# Where the Jost–Pais identity uses locality

**At the radial equation.** A particle of mass $m$ and energy $E=\tfrac12(\hbar k)^2/m$, with real $k>0$, scatters in the s wave; the index $l=0$ is dropped. With $U=2(m/\hbar^2)V$, the radial function obeys $u''+k^2u=Uu$ and $u(0)=0$. The potential acts as $(Uu)(r)=\int_0^\infty U(r,r')u(r')\,dr'$, with a real symmetric kernel of finite norm $\|U\|=\iint|U|\,dr\,dr'$. It is *local* if $U(r,r')=U_0(r)\,\delta(r-r')$, and its norm is then $\int|U_0|\,dr$. Brackets $\langle v|u\rangle=\int_0^\infty vu\,dr$ contain no complex conjugation. The outgoing free Green function is

$$G_0^+(r,r')=-\frac1k\sin(kr_<)\,e^{ikr_>},$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $r'$. For a local potential with finite $\int r|U_0|\,dr$, the Jost–Pais theorem equates the Fredholm determinant $D(k)=\det(1-G_0^+U)$ to the Jost function $F(k)$. The assumption examined here is locality.

**At "entire in the coupling".** For a bounded kernel $G$ the determinant is defined by Fredholm's series,

$$\det(1-GU)=1+\sum_{n=1}^\infty\frac{(-1)^n}{n!}\int\det\big[G(r_i,r_j')\big]\prod_{j=1}^nU(r_j',r_j)\,dr_j\,dr_j'.\tag{1}$$

Since $|G_0^+|\le1/k$, Hadamard's inequality bounds the $n$th term by $n^{n/2}(\|U\|/k)^n/n!$. The $n$th root of this bound tends to zero, so $D$ is an entire function of a constant multiplying $U$. This step does not use locality. For a local potential the series begins

$$D=1+\frac1k\int_0^\infty e^{ikr}\sin(kr)\,U_0(r)\,dr+\dots\tag{2}$$

**At the definition of the Jost function.** Put $s(r)=\sin(kr)/k$ and $e(r)=e^{ikr}$, and, with the step function $\theta$, let

$$G_R(r,r')=\theta(r-r')\,\frac{\sin k(r-r')}{k}.$$

The regular solution, fixed by $\varphi(0)=0$ and $\varphi'(0)=1$, satisfies $\varphi=s+G_RU\varphi$. This equation has a unique solution when

$$\Delta(k)=\det(1-G_RU)$$

is not zero. Because $|G_R|\le1/k$, this second determinant is entire in the coupling too. The Jost function is defined as $F=1+\langle e|U\varphi\rangle$. At large $r$ the integral equation for the real function $\varphi$ gives

$$\varphi\to\frac1k\,\mathrm{Im}\big(e^{ikr}F^*\big)=\frac{|F|}{k}\sin(kr-\arg F).$$

Hence the phase shift is $\delta=-\arg F$, and $S=e^{2i\delta}=F^*/F$. The solution of unit amplitude is $k\varphi/|F|$. Comparing its slope at the origin with that of $\sin kr$ shows that the potential multiplies the s-wave density at the centre by $1/|F|^2$.

The Jost solution, which tends to $e^{ikr}$ at large $r$, satisfies $f=e+G_JUf$, where $G_J$ is the transpose of $G_R$. Transposition turns $\langle e|U\varphi\rangle$ into $\langle s|Uf\rangle$, and $G_J(0,r')=s(r')$. Therefore $F=f(0)$, for local and nonlocal kernels alike.

**At "the determinant equals the Jost function".** The addition theorem for the sine gives

$$G_0^+=G_R-|s\rangle\langle e|.$$

A term of rank one changes a determinant according to

$$\det\big(1-K+|u\rangle\langle v|\big)=\det(1-K)\,\big[1+\langle v|(1-K)^{-1}u\rangle\big].\tag{3}$$

Take $K=G_RU$, $u=s$ and $\langle v|=\langle e|U$. Then $(1-K)^{-1}u=\varphi$, the square bracket is $F$, and

$$D=\Delta\,F.\tag{4}$$

Locality enters at the next step. For a local potential $r_j'=r_j$ in (1). Label the points so that $r_1<\dots<r_n$. The entries $G_R(r_i,r_j)$ vanish for $i\le j$, so the matrix is strictly triangular and every term with $n\ge1$ is zero. Thus $\Delta=1$ and $D=F$. For a nonlocal kernel, $r_j'$ can lie below $r_j$, the diagonal entries $G_R(r_j,r_j')$ need not vanish, and $\Delta$ can differ from 1.

**At the formula for the S matrix.** Both $G_R$ and $U$ are real, so $\Delta$ is real and cancels from $F^*/F$. Wherever $\Delta$ and $D$ are nonzero,

$$S=\frac{D^*}{D},\qquad\delta=-\arg D\pmod\pi,\qquad T\equiv\frac{S-1}{2i}=\frac ND,\quad N=-\mathrm{Im}\,D.$$

The series for $N$ and $D$ converge at any real strength. These statements therefore survive without locality. The statement about the modulus changes: the density factor is $\Delta^2/|D|^2$ in place of $1/|D|^2$.

**At the first correction.** Spread a bounded, integrable $U_0$ over a length $b$, with the assumed form

$$U(r,r')=U_0\!\left(\frac{r+r'}{2}\right)h(r-r'),\qquad h(\rho)=\frac{e^{-|\rho|/b}}{2b}.\tag{5}$$

The function $h$ has unit integral, so the local potential returns as $b\to0$. Expand $\ln\Delta=-\sum_n\mathrm{Tr}\,(G_RU)^n/n$. In the variables $\rho=r-r'$ and $R=(r+r')/2$, the first trace is

$$\mathrm{Tr}\,G_RU=\int_0^\infty d\rho\;h(\rho)\,\frac{\sin k\rho}{k}\int_{\rho/2}^\infty U_0(R)\,dR.$$

The factor $h$ confines $\rho$ to values of order $b$. Replacing $\sin(k\rho)/k$ by $\rho$ and the lower limit $\rho/2$ by zero changes the trace by $O(b^2)$. Since $\int_0^\infty\rho\,h\,d\rho=b/2$, the trace is $(b/2)\int U_0\,dR+O(b^2)$.

The $n$th trace is an integral over closed paths. Its $n$ steps with $G_R$ all run in one direction and must be undone by $n$ steps with $h$, so all steps have lengths of order $b$. The $2n-1$ independent step lengths give $b^{2n-1}$, the factors $G_R$ give $b^n$, and the factors $h$ give $b^{-n}$. The remaining integral, over the position of the path, is finite. The $n$th trace is thus $O(b^{2n-1})$, and the traces with $n\ge2$ start at $b^3$. It follows that

$$\boxed{\frac DF=\Delta=1-\frac b2\int_0^\infty U_0(r)\,dr+O(b^2).}\tag{6}$$

The limit is $b\to0$ at fixed $k$ and at fixed $U_0$ of any strength. The correction is linear in $b$, independent of energy at this order, and positive for an attractive potential.

**At the local exponential potential.** Let $V(r)=-V_0e^{-r/a}$, and define

$$x=\frac ra,\qquad\kappa=ka,\qquad g=2(m/\hbar^2)V_0a^2.$$

From here on lengths are measured in units of $a$. The substitution $z=2\sqrt g\,e^{-x/2}$ turns $u''+(\kappa^2+ge^{-x})u=0$ into Bessel's equation of order $-2i\kappa$. The solution that tends to $e^{i\kappa x}$ is $\Gamma(1-2i\kappa)\,g^{i\kappa}J_{-2i\kappa}(z)$, so

$$F_{\rm loc}=\Gamma(1-2i\kappa)\,g^{i\kappa}J_{-2i\kappa}(2\sqrt g)=\sum_{n=0}^\infty t_n,\qquad t_n=\frac{(-g)^n}{n!\,(1-2i\kappa)_n}.\tag{7}$$

Here $(q)_n=q(q+1)\cdots(q+n-1)$ and $(q)_0=1$. The term $t_1=-g/(1-2i\kappa)$ equals the integral in (2).

The coefficients fall as $(n!)^{-2}$ up to powers of $n$, so $F_{\rm loc}$ is entire of order $1/2$ in $g$. Hadamard's factorisation theorem then gives $D=F_{\rm loc}=\prod_n(1-\eta_n)$. The eigenvalues of $G_0^+U$ are $\eta_n=4g/j_n^2$, where the $j_n$ are the nonzero roots of $J_{-2i\kappa}$, one from each pair of opposite sign. For this potential, (6) becomes $\Delta=1+gb/2a+O(b^2)$.

**At the same potential without locality.** With $\mu=a/b$, the kernel (5) is

$$U(x,x')=-\frac{g\mu}{2}\,e^{-(x+x')/2-\mu|x-x'|}.$$

Put $p_0=\mu+\tfrac12$ and $P=p_0^2+\kappa^2$. Direct integration gives $G_Je^{-px}=e^{-px}/(p^2+\kappa^2)$ for $\mathrm{Re}\,p>0$. For $\mathrm{Re}\,p\ge0$ and $p+\tfrac12\ne\mu$, it also gives

$$Ue^{-px}=\frac{g\mu^2}{(p+\frac12)^2-\mu^2}\,e^{-(p+1)x}+\frac{g\mu}{2(\mu-p-\frac12)}\,e^{-p_0x}.\tag{8}$$

The first term raises the exponent by one, and the second has a fixed exponent. Define $w_p(x)=\sum_{n\ge0}c_n(p)\,e^{-(p+n)x}$ and a function $L(p)$ by $c_0=1$ and

$$\frac{c_{n+1}}{c_n}=\frac{g\mu^2}{\big[(p+n+\frac12)^2-\mu^2\big]\big[(p+n+1)^2+\kappa^2\big]},\qquad L(p)=\sum_{n=0}^\infty\frac{g\mu\,c_n(p)}{2(\mu-p-n-\frac12)}.$$

The raised terms then cancel in succession, leaving

$$(1-G_JU)\,w_p=e^{-px}-\frac{L(p)}{P}\,e^{-p_0x}.\tag{9}$$

**At the sum of all orders in $\Delta$.** By transposition, $\Delta=\det(1-G_JU)$. Split the kernel as $U=U_t+|\alpha\rangle\langle\beta|$, with

$$U_t=g\mu\,\theta(x'-x)\,e^{-(x+x')/2}\sinh\mu(x'-x),\qquad\alpha=e^{-p_0x},\qquad\beta=-\frac{g\mu}{2}\,e^{(\mu-1/2)x'}.$$

On functions that decay at least as fast as $e^{-p_0x}$, both parts give convergent integrals, and they produce the two terms of (8) in turn. The kernel $G_JU_t$ is triangular, so $\det(1-G_JU_t)=1$. Also $(1-G_JU_t)^{-1}G_J\alpha=w_{p_0}/P$ and $\langle\beta|w_{p_0}\rangle=L(p_0)$. Rule (3) now gives $\Delta=1-L(p_0)/P$, or

$$\Delta=\sum_{n=0}^\infty\frac{(g\mu^2)^n}{n!\,(2\mu)_n\,\big|(\mu+\frac12+i\kappa)_n\big|^2}.\tag{10}$$

The term of index $n$ is of order $\mu^{-n}$. Expanding the first three terms gives

$$\Delta=1+\frac g2\,\frac ba+\left(\frac{g^2}{8}-\frac g2\right)\frac{b^2}{a^2}+O(b^3),$$

in agreement with (6). For $g>0$, every term of (10) with $n\ge1$ is positive and smaller than $(g/2\mu)^n/n!$. Hence $1<\Delta<e^{gb/2a}$ for an attractive well at every energy.

**At the change in the Jost function itself.** For $p=p_0$, the right side of (9) is $\Delta\,e^{-p_0x}$. A multiple of $w_{p_0}$ therefore cancels the second term of (9) for $p=-i\kappa$, and the combination is the Jost solution. At the origin,

$$F=w_{-i\kappa}(0)+\frac{L(-i\kappa)\,w_{p_0}(0)}{P\,\Delta}.\tag{11}$$

As $\mu\to\infty$, the coefficient $c_n(-i\kappa)$ is $t_n$ times $n$ factors of the form $1+(j+\frac12-i\kappa)^2/\mu^2+\dots$, with $j=0,\dots,n-1$. In the same limit $L(-i\kappa)\to gF_{\rm loc}/2$, while $w_{p_0}(0)$, $\Delta$ and $P/\mu^2$ tend to 1. Thus

$$F=F_{\rm loc}+\frac{b^2}{a^2}\left[\frac g2F_{\rm loc}+\sum_{n=1}^\infty t_n\sum_{j=0}^{n-1}\Big(j+\tfrac12-i\kappa\Big)^2\right]+O(b^3).\tag{12}$$

There is no term linear in $b$. The Jost function and the phase shift change at second order, and the first-order change of $D$ lies wholly in the real factor $\Delta$.

**At the size of the correction.** Take a model of a neutral scattering centre in a semiconductor with an isotropic parabolic band. Its assumed parameters are $m$ = 0.2 $m_e$, $a$ = 1 nm and $V_0$ = 0.5 eV, and all the numbers below belong to this model. At a carrier energy of 0.1 eV, $g$ = 2.62 and $\kappa$ = 0.725. Equation (7) gives $|F_{\rm loc}|$ = 0.635 and $\delta_{\rm loc}$ = 70.8°. For four assumed values of $b$, equations (6), (10) and (11) give the following.

| $b$ (nm) | First order, $gb/2a$ (%) | $\Delta-1$ (%) | $\lvert F/F_{\rm loc}-1\rvert$ (%) | $\delta-\delta_{\rm loc}$ (degrees) |
|---|---|---|---|---|
| 0.05 | 6.56 | 6.41 | 0.456 | −0.247 |
| 0.1 | 13.1 | 12.4 | 1.69 | −0.913 |
| 0.2 | 26.2 | 22.9 | 5.73 | −3.09 |
| 0.5 | 65.6 | 42.0 | 22.4 | −11.9 |

The first-order value exceeds the summed correction in each row. Halving $b$ from 0.1 nm to 0.05 nm divides $\Delta-1$ by 1.94 and the change in $F$ by 3.70. By (6) and (12), the former vanishes linearly and the latter quadratically as $b\to0$.

The plot below shows both changes against $b$ on logarithmic axes, at fixed $g$ = 2.62 and $\kappa$ = 0.725. As $b$ decreases, $\Delta-1$ from (10) approaches the first-order line of slope 1, while the tabulated values of $|F/F_{\rm loc}-1|$, drawn as points, approach the line of slope 2 given by (12). The shorter the range of the nonlocality, the more the factor $\Delta$ dominates the change in $D$.

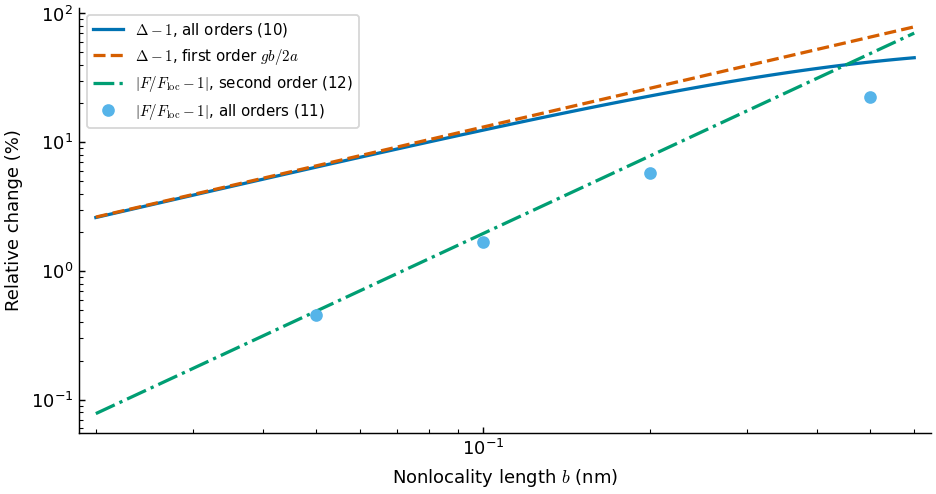

At $b$ = 0.1 nm, the density factor $1/|F|^2$ is 2.45, against 2.48 for the local well. Identifying $D$ with $F$ would give $1/|D|^2$ = 1.94, too small by the factor $\Delta^2$ = 1.26. The error made by using the identity is here larger than the effect of the nonlocality on the density.

**At "the Jost function is entire".** By (4), $F=D/\Delta$ is a ratio of two entire functions of the coupling. For a repulsive potential, $g<0$, the terms of (10) alternate in sign. With $b$ = 0.5 nm and the same energy, $\Delta$ vanishes at $g$ = −9.15, which corresponds to a barrier of height 1.74 eV. Equation (11), multiplied by $\Delta$, gives $|D|$ = 7.67 at this point. The Jost function therefore has a pole at this coupling, and the s-wave density at the centre vanishes, while $S=D^*/D$ and $T=N/D$ pass through it continuously.